Student: The claim is that two rings with free spectral ranges F₁ and F₂ realign after F₁F₂/|F₁ − F₂|, and that shifting ring 1 by |F₁ − F₂| moves the laser by F₂. I doubt the first half. For spacings of 200 and 206 GHz the formula gives 6867 GHz, which is a whole multiple of neither. How can two combs realign at a frequency where neither has a tooth?

Lecturer: They do not coincide there. That quantity is the period with which regions of near alignment recur, and it bounds the band over which one ring steers the laser in regular steps. Coincidence of two teeth needs a further arithmetic condition. These statements and the tuning leverage follow from four premises, on the waveguides, the couplers, the line shape and the laser.

Symbols without a ring number refer to either ring. The first premise is that each ring is a closed waveguide of length L that carries one mode in one direction, without loss or backscattering. Its propagation constant β is linear in the optical frequency ν:

β(ν) = β(ν₀) + 2πn_g(ν − ν₀)/c.   (1)

Here ν₀ is a reference frequency, c is the speed of light in vacuum and n_g is the group index, common to both rings. Each ring has a tuner, such as a heater, that adds a frequency-independent phase θ to its round trip and leaves the other ring unchanged.

Student: You speak of shifting a comb, but your tuner adds a phase. Why should that shift the teeth without also stretching their spacing?

Lecturer: Write out the round-trip phase, βL + θ. Choose the zero of each tuner so that both rings resonate at ν₀ when θ = 0, and drop the whole multiple of 2π that the phase then contains. With (1), what remains is

φ = 2π(ν − ν₀ − s)/F,  where F = c/(n_g L) and s = −Fθ/(2π).   (2)

A ring resonates when φ is a whole multiple of 2π. The resonances of the two rings therefore lie at

ν₀ + s₁ + mF₁  and  ν₀ + s₂ + nF₂,   (3)

with integers m and n. The spacing F, the free spectral range, does not contain θ, so the tuner translates the comb rigidly by s. A positive s is a shift to higher frequency and corresponds to a negative added phase.

Number the rings so that F₂ > F₁, define Δ = F₂ − F₁, and take Δ ≤ F₁/2. For now hold ring 2 fixed at s₂ = 0 and write s for s₁. I shall call the resonance of ring 2 at ν₀ + nF₂ channel n.

Student: Two lists of frequencies do not tell me where the laser runs. For most values of s no two teeth coincide, so you need to know what a ring transmits off resonance.

Lecturer: The second premise supplies that. Each ring lies between two straight waveguides and is joined to them by two identical lossless couplers. At a coupler the field amplitude that stays in its guide is multiplied by a real, frequency-independent factor r, with 0 < r < 1. The amplitude that crosses over is multiplied by a factor of modulus √(1 − r²).

Light that passes from one straight guide to the other crosses twice and makes any number q of extra turns in between. Each turn multiplies its amplitude by r² exp(iφ). Apart from an overall phase factor, the transmitted amplitude is the geometric series

t = (1 − r²) Σ [r² exp(iφ)]^q = (1 − r²)/[1 − r² exp(iφ)],

summed over q = 0, 1, 2, …, which converges because r < 1. The squared modulus of the denominator is

1 − 2r² cos φ + r⁴ = (1 − r²)² + 4r² sin²(φ/2).

Let x be the frequency measured from the nearest resonance, so that sin²(φ/2) = sin²(πx/F). The power transmission T = |t|² becomes

T = 1/[1 + (2F/(πw))² sin²(πx/F)],  where w = F(1 − r²)/(πr).   (4)

The third premise is that the resonances are narrow, w ≪ F, and that we replace the sine by its argument. Each ring then transmits the Lorentzian of its nearest resonance,

ℓ(x) = 1/[1 + (2x/w)²].   (5)

Since ℓ(±w/2) = 1/2, w is the full width at half maximum. As part of this premise, the couplers are chosen to give both rings the same w.

Student: That is still a passive filter. A laser has a gain spectrum and cavity modes of its own, and either could decide the frequency.

Lecturer: The fourth premise fixes both. One round trip of the laser cavity passes once through each ring and through a gain section with round-trip power gain G. All other losses leave a frequency-independent fraction η of the power. The gain is flat inside a window and absent outside it. The window is

ν₀ − F₂/2 ≤ ν < ν₀ + (N − 1/2)F₂,

so it has width NF₂ and contains the N channels n = 0, 1, …, N − 1, with N ≥ 2. At threshold the power reproduces itself after a round trip, GηT₁T₂ = 1, and the threshold gain is

G_th(ν) = 1/[ηT₁(ν)T₂(ν)].   (6)

A separate phase section keeps a cavity mode at the frequency of lowest threshold, and the laser oscillates in that mode, whatever its previous state. By (6), the laser frequency is the position of the highest maximum of T₁T₂ within the window.

Student: And I suppose you will now say that the closest pair of teeth gives the highest maximum. The product of two displaced peaks can have two humps, so I want that proved.

Lecturer: Take one resonance of each ring, and define their mismatch δ as the frequency of the ring 1 resonance minus that of the ring 2 resonance. Let y be the frequency measured from their midpoint, and put u = 2y/w and a = δ/w. The distances from the two resonances are y − δ/2 and y + δ/2, so by (5) the product of the two Lorentzians is 1/D, with

D = [1 + (u − a)²][1 + (u + a)²]
  = (1 + u² + a²)² − 4a²u²
  = (u² + 1 − a²)² + 4a².   (7)

For |a| ≤ 1 the bracket in the last line is non-negative and is smallest at u = 0. There is then a single peak at the midpoint, where D = (1 + a²)². For |a| > 1 the bracket vanishes at u = ±√(a² − 1). These are your two humps. They have equal height, with D = 4a², and they lie between the two resonances because √(a² − 1) < |a|. The peak height of the pair is thus

P(δ) = 1/(1 + δ²/w²)²  for |δ| ≤ w,
P(δ) = w²/(4δ²)  for |δ| ≥ w.   (8)

The two expressions both equal 1/4 at |δ| = w, and each falls as |δ| grows. Whether there is one hump or two, a smaller mismatch gives a higher peak.

Student: That treats one pair in isolation. The filter has many.

Lecturer: The Lorentzian of a ring's nearest resonance is the largest of all that ring's Lorentzians at the given frequency. So T₁T₂ at any frequency is the largest of the pair products there. Maximising over frequency and maximising over pairs can be done in either order. Inside the window the nearest resonance of ring 2 is one of the N channels, so we need to consider just the pairs that contain one of them.

This gives the selection rule: among those pairs, the laser takes the one with the smallest |δ|, provided its peak lies in the window. The proviso is met whenever |δ| < F₂/2, because the peak lies between the two resonances and the window extends F₂/2 beyond its outermost channels.

Student: Then everything rests on the mismatches. Where does F₁F₂/Δ come in?

Lecturer: By (3), the pair (m, n) has δ = s + mF₁ − nF₂. Sort the pairs into families by the integer j = m − n. Substituting m = n + j gives

δ = s + jF₁ − nΔ.   (9)

Within a family the mismatch falls by Δ from each channel to the next. Treat n for a moment as a real number. The mismatch of family j then passes through zero at n = (s + jF₁)/Δ, which corresponds to the frequency

ν_j = ν₀ + (s + jF₁)F₂/Δ.   (10)

The integer nearest to this n differs from it by at most 1/2, so each family has a pair with |δ| ≤ Δ/2 whose channel lies within F₂/2 of ν_j. Each ν_j is therefore the centre of a region of near alignment. Successive centres are separated by the Vernier period

F_V = F₁F₂/Δ.   (11)

Equivalently, 1/F_V = 1/F₁ − 1/F₂ = n_g(L₁ − L₂)/c. By (2), F_V is the frequency interval over which the difference φ₁ − φ₂ of the two round-trip phases advances by 2π.

Student: So after F_V the two phases agree again, modulo 2π, but their common value need not be a resonance. That is my objection.

Lecturer: Yes, and (9) says when it is a resonance. Set s = 0, so that two teeth coincide at ν₀. Another pair coincides if and only if nΔ = jF₁, which requires jF₁/Δ to be a whole number. Its frequency is then ν₀ + nF₂ = ν₀ + jF_V. The distance between successive coincidences is consequently

JF_V,  with J the smallest positive integer that makes JF₁/Δ whole.   (12)

If F₁/Δ is itself whole, J = 1 and the combs realign after F_V in the literal sense. If it is a fraction, J is its denominator in lowest terms. If it is irrational, no second coincidence occurs, although the regions of near alignment still recur every F_V.

Student: Then why call F_V the tuning range? With J larger than 1 you seem to have J times as much room.

Lecturer: Because the selection rule compares mismatches, and a pair can win without coinciding. Sweep ring 1 over the interval

−Δ/2 < s < (N − 1/2)Δ,

and let k be the integer nearest to s/Δ, which runs from 0 to N − 1. By (9), the best pair of family 0 is the one at channel k, with δ = s − kΔ and |δ| ≤ Δ/2. If family 0 wins throughout, the laser visits the channels in order and stays on each for an interval Δ of s. Call this a regular staircase.

Now bound the other families. For j ≥ 1, use n ≤ N − 1 and s > −Δ/2 in (9):

δ ≥ s + F₁ − (N − 1)Δ > (F₁ − NΔ) + Δ/2.

For j ≤ −1, use n ≥ 0 and s < (N − 1/2)Δ:

δ ≤ s − F₁ < −(F₁ − NΔ) − Δ/2.

If F₁ − NΔ ≥ 0, all these pairs have |δ| > Δ/2 and lose to channel k. Multiplying that inequality by F₂/Δ turns it into a condition on the width of the window:

NΔ ≤ F₁,  that is,  NF₂ ≤ F_V.   (13)

Student: You have shown that (13) is sufficient. A limit on the range must also be necessary.

Lecturer: Suppose that NΔ > F₁. Let M be the whole part of F₁/Δ, and let ρ = F₁ − MΔ be the remainder, with 0 ≤ ρ < Δ. Then M ≤ N − 1, so channel M lies in the window. By (9), its pair in family 1 has mismatch s + ρ, while channel 0 in family 0 has mismatch s.

If ρ = 0, the two tie over the whole step of channel 0. If ρ > 0, then (s + ρ)² − s² = ρ(2s + ρ) is negative for s < −ρ/2. The interval −Δ/2 < s < −ρ/2 is not empty, because ρ < Δ, and in it the distant channel M beats channel 0. In both cases the regular staircase fails.

So the staircase is regular if and only if the window is no wider than F_V. The largest such window holds M channels, and its width MF₂ = F_V − ρF₂/Δ falls short of F_V by less than one channel spacing. That is the sense in which F_V is the tuning range. In a wider window, up to JF_V, an aligned channel still wins at s = kΔ, since by (12) no second pair in the window coincides. What is lost is the regular sequence of steps between those settings.

Student: Take (13) as satisfied, then. You promised a hop of F₂ for a shift of Δ. But ring 1 moves continuously, and it must drag the peak with it between hops.

Lecturer: It does. Take w ≥ Δ/2. The winning pair then has |δ| ≤ Δ/2 ≤ w, so by (7) it has a single peak at its midpoint, δ/2 above channel k. The laser frequency is

ν_L(s) = ν₀ + kF₂ + (s − kΔ)/2,  k the integer nearest to s/Δ.   (14)

Replacing s by s + Δ raises k by 1 and leaves s − kΔ unchanged. As long as both settings lie in the swept interval,

ν_L(s + Δ) − ν_L(s) = F₂.

Define the tuning leverage Λ as this change of laser frequency divided by the shift of ring 1 that produced it:

Λ = F₂/Δ.   (15)

The discontinuous part of the motion is smaller than F₂. Just below s = (k + 1/2)Δ, equation (14) gives ν₀ + kF₂ + Δ/4. Just above, it gives ν₀ + (k + 1)F₂ − Δ/4. The jump is the difference,

F₂ − Δ/2 = (F₁ + F₂)/2,

and the drag along one step contributes the remaining Δ/2. The hop of F₂ is the distance from one aligned setting, s = kΔ, to the next. At those settings δ = 0 and the peak is single for any w, so (15), taken between aligned settings, does not need the condition w ≥ Δ/2.

Student: For a narrow-linewidth laser that sounds like bad news. Is every small drift of ring 1 multiplied by Λ?

Lecturer: No. Within a step k is constant, and (14) has the slope dν_L/ds = 1/2. The leverage is the average slope of the staircase, and the excess of Λ over 1/2 comes from the jumps. Starting from an aligned setting, a slow drift of ring 1 by less than Δ/2 in either direction moves the laser by half the drift. A drift beyond Δ/2 toward a neighbouring channel makes it change channel.

The quantity that moves continuously with slope Λ is the centre of near alignment in (10). The laser stays near whichever channel is closest to that centre.

Student: What if I keep tuning past the last step?

Lecturer: A shift of F₁ maps the comb of ring 1 onto itself, so the laser frequency is periodic in s with period F₁. Past the last step, channel N − 1 has the growing mismatch s − (N − 1)Δ. Channel 0, in family −1, has the mismatch s − F₁, whose magnitude shrinks. The magnitudes are equal at

s = [F₁ + (N − 1)Δ]/2,

and there the laser returns to channel 0. Over one full period of the tuner, which is a phase change of 2π, the centre (10) travels ΛF₁. Comparing (11) with (15) gives ΛF₁ = F_V: the Vernier period is the free spectral range of the tuned ring multiplied by its leverage.

Student: You chose to tune the ring with the smaller spacing. Does the other ring give the same result? And most frequencies between the channels are missed by (14) altogether.

Lecturer: Both points are settled by letting both rings move. By (3), the resonances m = n = k coincide when s₁ − s₂ = kΔ, and they do so at ν₀ + s₂ + kF₂. Eliminating k and using F₂ − Δ = F₁ gives, for these aligned settings,

ν_L − ν₀ = s₂ + F₂(s₁ − s₂)/Δ = (F₂s₁ − F₁s₂)/Δ.   (16)

Raising s₁ by Δ raises the laser frequency by F₂, as before. Raising s₂ by Δ lowers it by F₁, provided the new frequency lies in the window, so ring 2 has the leverage −F₁/Δ. In both cases the hop equals the spacing of the ring held fixed, and the signed leverage is

F_fixed/(F_fixed − F_tuned).

The two leverages add up to (F₂ − F₁)/Δ = 1, which expresses that an equal shift of both rings translates the whole filter.

To reach an arbitrary frequency ν in the window, let k be its nearest channel and set s₂ = ν − ν₀ − kF₂ and s₁ = s₂ + kΔ. Both rings then resonate at ν, and T₁T₂ = 1 there. By (12), the next frequency with T₁T₂ = 1 is at least F_V away, and by (13) it lies outside the window. The laser therefore runs at ν. One ring selects the channel, and the two rings together fill the gaps.

Student: Then I would make Δ as small as possible, since both F_V and Λ grow without bound.

Lecturer: The price is the discrimination between channels. Return to s₂ = 0 and an aligned setting s = kΔ, where the winning pair has P = 1. By (9), any other pair has δ = jF₁ − (n − k)Δ, with |n − k| ≤ N − 1. For j = 0 this is at least Δ in magnitude, and it equals Δ in magnitude at an adjacent channel. For j ≠ 0,

|δ| ≥ F₁ − (N − 1)Δ ≥ Δ,

by (13). No rival is better aligned than an adjacent channel. Let S be the threshold gain of that channel divided by the threshold gain of the lasing one. Equations (6) and (8) give S = 1/P(Δ), or

S = (1 + Δ²/w²)²  for Δ ≤ w,
S = 4Δ²/w²  for Δ ≥ w.   (17)

As Δ goes to zero at fixed w, S goes to 1 and the thresholds become equal. For Δ ≥ w, multiplying (15) by the square root of (17) eliminates Δ:

Λ√S = 2F₂/w.

In that regime, at a given ratio of spacing to resonance width, doubling the leverage divides the threshold ratio by four.

Student: So what is the corrected claim, and under which conditions does it hold?

Lecturer: The premises are evenly spaced combs that shift rigidly, lossless rings with narrow Lorentzian resonances of equal width, flat gain in a window, and oscillation at the lowest threshold. Under them, near alignment recurs every F_V = F₁F₂/|F₁ − F₂|, and coincidence recurs every JF_V. One ring steps the laser regularly through the channels if and only if the window is no wider than F_V. In such a window, shifting ring 1 by |F₁ − F₂| carries the laser from one aligned setting to the next, a distance F₂, so the leverage has the magnitude F₂/|F₁ − F₂|. The laser moves in the direction of the shift when the tuned ring has the smaller spacing, and against it when that ring has the larger one.

Student: Now put in the two rings I started with.

Lecturer: Take a model of a narrow-linewidth laser with two silicon nitride rings, with F₁ = 200 GHz, F₂ = 206 GHz and ν₀ = 190 THz. Assume a group index n_g = 2.0 and a resonance width w = 4 GHz. These two are parameters of the model, and the lengths, couplings and threshold ratios that follow from them are the model's.

By (2), the rings have the lengths L₁ = 749.5 µm and L₂ = 727.7 µm. Writing b = πw/F, the definition of w in (4) becomes r² + br − 1 = 0, with the positive root r = [√(b² + 4) − b]/2. Each coupler must then transfer the power fraction 1 − r², which is 6.09 % for ring 1 and 5.92 % for ring 2.

The spacings differ by Δ = 6 GHz. Equations (11) and (15) give

F_V = 6.87 THz  and  Λ = 34.3.

Shifting ring 1 up by 6 GHz, which takes a tuner phase of magnitude 0.188 rad, raises the laser frequency by 206 GHz. The same shift of ring 2 lowers it by 200 GHz, a leverage of −33.3.

The assumed width satisfies w ≥ Δ/2, so (14) applies. At s = 2 GHz the laser is still on channel 0, at 1 GHz above ν₀. At s = 3 GHz it jumps by 203 GHz. At s = 4 GHz it is on channel 1, at 205 GHz above ν₀.

How can a laser that follows only half of a small shift have a leverage of 34.3? The plot shows the laser frequency (14) over the first four channels, for F₁ = 200 GHz and F₂ = 206 GHz with ring 2 held fixed, together with the centre of near alignment (10) of family 0, a straight line of slope Λ. The steps have slope 1/2 and look almost flat on this scale, but a jump of 203 GHz after every 6 GHz of shift keeps the laser in pace with the line, which it meets at each aligned setting s = kΔ.

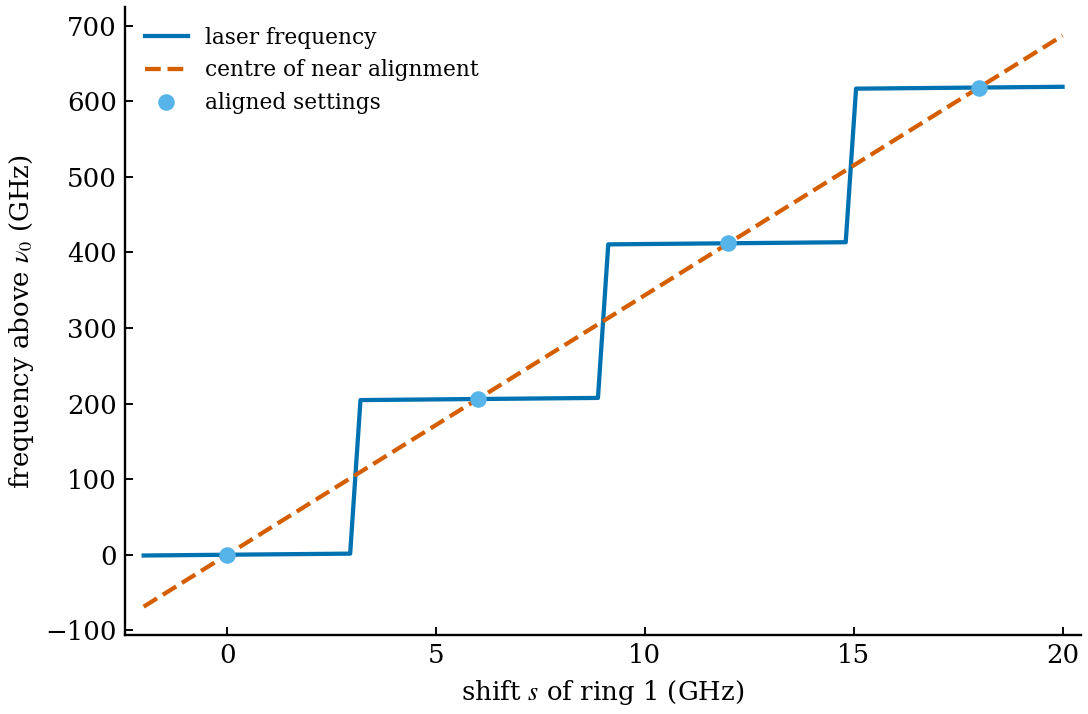

Student: And how many such steps do I get?

Lecturer: Here F₁/Δ = 33 + 1/3, so the largest regular window holds M = 33 channels and is 6798 GHz wide. Going from the first aligned channel to the last takes a shift of 192 GHz and moves the laser by 6592 GHz. The vacuum wavelength c/ν goes from 1577.9 nm to 1524.9 nm, a span of 52.9 nm. At s = 196 GHz the laser returns to channel 0.

Since Δ > w, the second line of (17) applies and gives S = 9, or 9.54 dB when expressed as 10 log₁₀ S. Maximising the product of the unexpanded transmissions (4) numerically near the adjacent channel gives 8.98 for the same ratio.

Student: That leaves my first question. What do the combs look like 6867 GHz above ν₀?

Lecturer: At s = 0 that frequency falls between channels 33 and 34. By (9), their mismatches in family 1 are +2 GHz and −4 GHz, so neither coincides with a tooth of ring 1. The denominator of F₁/Δ is J = 3, and by (12) the first coincidence lies at 3F_V = 20.6 THz above ν₀, which is 103 spacings of ring 1 and 100 spacings of ring 2.

The mismatch ρ = 2 GHz is nevertheless smaller than the 6 GHz of an adjacent channel. If the window were widened to admit channel 33, then by (8) the threshold ratio at s = 0 would fall from 9 to 1/P(ρ) = 1.56, or 1.94 dB. A downward drift of ring 1 by more than ρ/2 = 1 GHz would then send the laser from channel 0 to the far end of the window. The regular tuning range of these rings is thus bounded by F_V = 6.87 THz, although their teeth first coincide again at three times that distance.